# Charge per unit track length from linear energy transfer

**Problem.** A helium ion of 5 MeV enters bulk silicon, represented by a model with one pair-creation channel and one phonon mode.

1. Find the mean energy $w$ spent per electron–hole pair.
2. Find the mass-stopping linear energy transfer (LET) $S$ and the charge $dQ/dx$ freed per unit track length, each by direct counting.
3. Compare the count with $dQ/dx=e\rho S/w$, and show what the general relation requires.
4. Find the charge freed in a track segment of 1 µm, with its spread, and the charge freed when the ion stops.

**Conventions.** $E$ is the mean kinetic energy of the ion, $x$ the distance along its track, $\rho$ the mass density and $e>0$ the elementary charge. The LET is positive and counts energy given to the electrons:

$$S=-\frac{1}{\rho}\frac{dE}{dx}.$$

$Q$ is the magnitude of the freed charge of one sign. Electrons carry $-Q$ and holes $+Q$, so the net freed charge is zero.

## The model

**Energy cascade.** Energy given to the electrons is spent in steps. Each step creates a pair, at cost $E_g$, with probability $p$, or emits an optical phonon, at cost $\hbar\omega$, with probability $1-p$. Each pair is charged with the phonons emitted since the previous pair. No other energy remains with the carriers.

**Track.** The track is divided into independent cells of length $a$. In each cell the ion either does nothing, with probability $1-q$, or starts a cascade that creates $m$ pairs, with probability $q$. The ion supplies the energy that the cascade spends.

| Quantity | Value | Origin |
|---|---|---|
| gap $E_g$ | 1.12 eV | compiled value, 300 K, Wing 2021 |
| optical-phonon wavenumber $\tilde\nu$ | 517 cm⁻¹ | compiled value, 300 K, Ioffe Institute |
| pair probability per step $p$ | 0.025 | assumed |
| density $\rho$ | 2.3 g/cm³ | assumed |
| cell length $a$ | 1 nm | assumed |
| cascade probability per cell $q$ | 0.4 | assumed |
| pairs per cascade $m$ | 100 | assumed |

The numerical values of $w$, $S$ and the charge below rest on assumed parameters and belong to the model.

## Solution 1: energy per pair

The probability that $k$ phonons precede a pair is $P_k=p(1-p)^k$. With $r=1-p$ and $\sum_k k r^k=r/(1-r)^2$, the mean number of phonons per pair is

$$\langle k\rangle=p\,\frac{1-p}{p^2}=\frac{1-p}{p}.$$

Hence

$$w=\sum_{k=0}^{\infty}P_k\,(E_g+k\hbar\omega)=E_g+\frac{1-p}{p}\,\hbar\omega .$$

The phonon energy is $\hbar\omega=hc\tilde\nu$, or 64.1 meV. There are 39 phonons per pair on average, and $w$ is 3.62 eV. The phonons take the fraction $1-E_g/w$ of the energy, which is 0.691. Dividing the deposited energy by $E_g$ instead of $w$ would overstate the number of pairs by the factor $w/E_g$, here 3.23.

## Solution 2: LET and charge by counting

A cascade with $m$ pairs costs $mw$ on average, because the mean of a sum is the sum of the means. The mean energy and mean number of pairs per cell are therefore

$$\langle\Delta E\rangle=q\,m\,w,\qquad \langle\Delta N\rangle=q\,m .$$

Division by the cell length gives

$$S=\frac{\langle\Delta E\rangle}{\rho a}=\frac{q\,m\,w}{\rho a},\qquad \frac{dQ}{dx}=\frac{e\langle\Delta N\rangle}{a}=\frac{e\,q\,m}{a}.$$

Here $dQ/dx$ denotes the mean charge per unit length, averaged over a cell.

The energy loss $\rho S$ is 0.145 MeV/µm, and $S$ is 0.630 MeV cm²/mg.

## Solution 3: comparison with the general statement

The expression for $S$ gives $qm/a=\rho S/w$. Inserting this in the counted charge yields

$$\boxed{\frac{dQ}{dx}=\frac{e\,\rho\,S}{w}}$$

The cell parameters $q$, $m$ and $a$ have dropped out. At given $\rho$ and $S$, the charge depends on the cascade parameters through $w$.

| Route | $dQ/dx$ in fC/µm |
|---|---|
| direct count, $eqm/a$ | 6.41 |
| general relation, $e\rho S/w$ | 6.41 |

**General argument.** Let a cell create $n$ pairs with any probability distribution $\Pi_n$ of finite mean, and let $\langle\Delta E\rangle$ be the mean energy spent per cell. Then

$$\rho S a=\langle\Delta E\rangle,\qquad \frac{dQ}{dx}=\frac{e\langle n\rangle}{a}.$$

The relation $dQ/dx=e\rho S/w$ thus requires $\langle\Delta E\rangle=w\langle n\rangle$, a condition on the means alone. It is sufficient that the mean energy spent, given $n$, is $nw$, since then

$$\langle\Delta E\rangle=\sum_n \Pi_n\,n\,w=w\langle n\rangle .$$

The two-outcome cell is the case $\Pi_0=1-q$, $\Pi_m=q$.

**Conversion factor.** For $S$ equal to 1 MeV cm²/mg, the same $\rho$ and $w$ give 10.2 fC/µm. Since $dQ/dx$ is proportional to $S$, multiplying this factor by the LET found in part 2 reproduces the table.

Against the charge per unit length $e\rho S/E_g$, which ignores phonon losses, the plot sets the full result $e\rho S/w$ as a function of $p$, with $S$ fixed at 1 MeV cm²/mg, $\rho$ at 2.3 g/cm³, $E_g$ at 1.12 eV and $\hbar\omega$ at 64.1 meV. The full result rises with $p$ and reaches the loss-free value only at $p=1$, where every step creates a pair. At the model value $p$ = 0.025 it lies lower by the factor $w/E_g$, or 3.23.

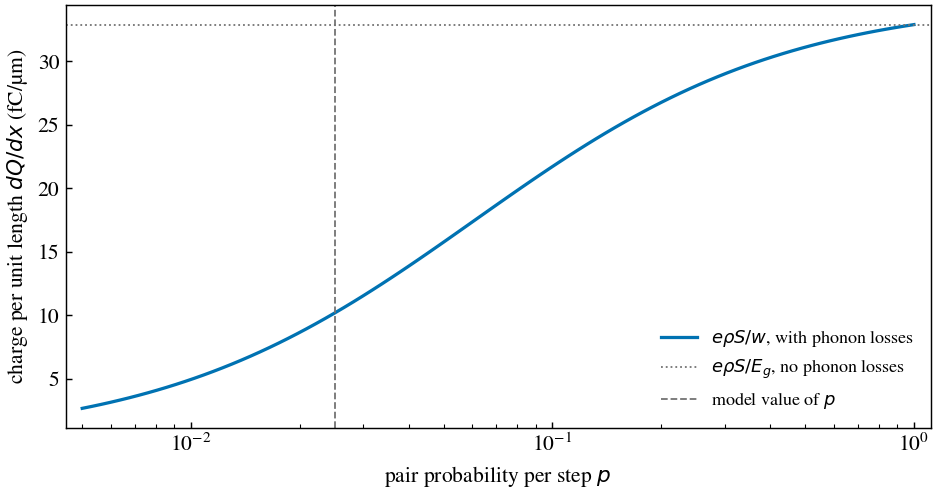

## Solution 4: a segment and a stopped ion

**Segment.** Let $q$, $m$ and $w$ be constant over a length $L=n_ca$ containing $n_c$ cells. The number of cascades is binomial, with mean $n_cq$ and variance $n_cq(1-q)$. Each cascade frees the charge $em$, so

$$\langle Q_L\rangle=e\,m\,n_cq=\frac{e\rho S}{w}L,\qquad \frac{\sigma_Q}{\langle Q_L\rangle}=\sqrt{\frac{1-q}{n_cq}} .$$

For $L$ equal to 1 µm, the mean charge is 6.41 fC and the standard deviation is 0.248 fC. The boxed relation therefore fixes the mean charge, while individual tracks scatter about it. The mean energy lost in this segment is 2.90 % of the initial energy.

**Stopped ion.** Now let $S$ vary as the ion slows, with $w$ constant and the entire initial energy $E_0$ passing into cascades. From $dE=-\rho S\,dx$,

$$Q_{\rm tot}=\int\frac{e\rho S}{w}\,dx=\frac{e}{w}\int_0^{E_0}dE=\frac{eE_0}{w}.$$

The stopping law cancels. For $E_0$ equal to 5 MeV, the ion frees 1.38 × 10⁶ pairs on average, or 221 fC of each sign. The LET determines how this charge is distributed along the track; $E_0$ and $w$ determine its total.